\paragraph{The result and the question.} An ion of mass $M_1$ and kinetic energy $E$ meets a free atom of mass $M_2$ at rest. The collision is elastic and non-relativistic, and the atom receives the energy $T$. For the repulsive potential
\begin{equation}
V(r)=U_0\left(\frac{r_0}{r}\right)^{s},\qquad s\ge 1,\qquad m=\frac1s,
\end{equation}
impulse scattering extrapolated to wide angles gives
\begin{equation}
d\sigma=C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<T\le T_m=\frac{4M_1M_2}{(M_1+M_2)^2}\,E .
\end{equation}
Here $d\sigma$ is counted positive for a positive interval $dT$.

Take $^{11}$B on Si (mass 28 amu) at 200 keV. How does $d\sigma/dT$ at $T=$ 1 keV respond if one changes (a) the ion energy to 100 keV, (b) the transfer to 2 keV, (c) the ion to $^{10}$B at the same energy, or (d) the ion to $^{10}$B at the same speed? And how does the nuclear stopping cross-section respond to change (a)?

\paragraph{Comment 1: integrate the force, not the potential.} On a straight path with impact parameter $b$ and speed $v$, the transverse force integrates to the momentum transfer
\begin{equation}
\Delta p=\frac{1}{v}\int_{-\infty}^{\infty}\frac{sU_0r_0^{s}\,b\,dz}{(b^2+z^2)^{1+s/2}}
=\frac{sgU_0}{v}\left(\frac{r_0}{b}\right)^{s},\qquad
g=\mathrm{B}\!\left(\tfrac12,\tfrac{s+1}{2}\right),
\end{equation}
where $\mathrm{B}$ is the beta function. This integral converges at $s=1$, whereas $\int V\,dz$ diverges there.

\paragraph{Comment 2: what is extrapolated.} Let $\theta$ be the centre-of-mass angle and $\mu$ the reduced mass. Elastic kinematics gives $T=T_m\sin^2(\theta/2)$, and the small-angle impulse gives $\theta=\Delta p/(\mu v)$. The extrapolation sets $\sin(\theta/2)=\Delta p/(2\mu v)$ up to $\theta=\pi$. Since $T_m=2\mu^2v^2/M_2$, this means $T=\Delta p^2/(2M_2)$. With $v^2=2E/M_1$,
\begin{equation}
b^2=r_0^2\left(\frac{W^2}{ET}\right)^{m},\qquad W^2=\frac{M_1}{4M_2}\,(sgU_0)^2 .
\end{equation}
Differentiating the area $\pi b^2$ yields
\begin{equation}
d\sigma=\pi m\,b^2\,\frac{dT}{T},\qquad C=\pi m\,r_0^2\,W^{2m}.
\end{equation}

\paragraph{Comment 3: why the extrapolation succeeds at $m=1$.} For the Coulomb potential the Rutherford orbit has $\tan(\theta/2)=b_c/b$ with $b_c=U_0r_0/(\mu v^2)$, so $b^2=b_c^2(T_m/T-1)$. The extrapolated impulse gives $b^2=b_c^2T_m/T$. The two differ by a constant at fixed $E$, which differentiation removes. Both therefore give the same $d\sigma$, even at wide angles. For $s\ne1$ the extrapolation remains a premise.

\paragraph{Comment 4: what $C$ contains.} $C$ is free of $E$ and $T$, but it contains $(M_1/M_2)^m$. Replacing an isotope changes $C$ even though the potential stays the same.

\paragraph{Answer by reasoning.} For a fixed potential, $b^2\propto(M_1/ET)^m$. Take $m$ slightly below 1.

(a) A slower ion pushes for longer, so the same $T$ is reached at larger $b$. The cross-section rises by $2^m$, a little less than double.

(b) A harder hit needs a smaller $b$, and a given $dT$ is a smaller fraction of $T$. The factor is $2^{-1-m}$, a little above one quarter.

(c) At equal energy the lighter ion is faster and pushes for a shorter time. The cross-section falls by less than one part in eleven.

(d) At equal speed the impulse at each $b$ is unchanged, so $d\sigma/dT$ is unchanged.

For stopping, two effects compete when $E$ is halved: each transfer becomes more frequent, but the ceiling $T_m$ is halved. For $m<1$,
\begin{equation}
S=\int_0^{T_m}T\,d\sigma=\frac{C\,E^{-m}\,T_m^{1-m}}{1-m}\propto E^{1-2m}.
\end{equation}
Since $m>\tfrac12$, the first effect wins and $S$ rises by $2^{2m-1}$. At $m=1$ the integral diverges at small $T$.

\paragraph{Answer by calculation.} The model assumes $s=$ 1.1, hence $m=$ 0.909, and an assumed matching radius $r_0=$ 0.01 \AA. There $V$ is set equal to the bare Coulomb energy of the nuclei, $U_0=Z_1Z_2e^2/(4\pi\varepsilon_0r_0)=$ 101 keV, with $Z_1=5$ and $Z_2=14$.

\begin{center}
\begin{tabular}{lcc}
Case & $d\sigma/dT$ (\AA$^2$/keV) & Ratio to start\\
\hline
Start & 0.00489 & 1\\
(a) half the energy & 0.00918 & 1.88\\
(b) twice the transfer & 0.00130 & 0.266\\
(c) $^{10}$B, same energy & 0.00448 & 0.917\\
(d) $^{10}$B, same speed & 0.00489 & 1
\end{tabular}
\end{center}

In case (d) the ion energy is 182 keV. Under change (a), the model's stopping cross-section rises from 0.0854 to 0.151 keV\,\AA$^2$, a factor of 1.76. The signs and sizes agree with the reasoning.

The factor by which $d\sigma/dT$ or $S$ changes when the ion energy is lowered from 200 to 100 keV is plotted against $m$, for $^{11}$B on Si and, in the case of $d\sigma/dT$, at a fixed $T=$ 1 keV. The differential cross-section rises for every $m$ shown, whereas the stopping cross-section falls below $m=\tfrac12$ and rises above it. At the model's $m=$ 0.909, both factors lie well above 1.

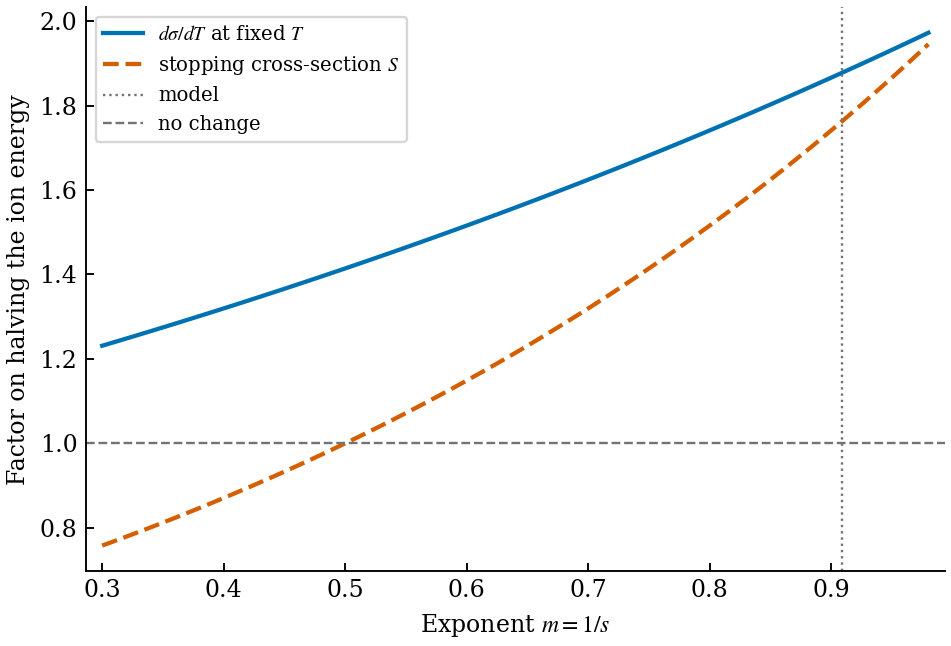

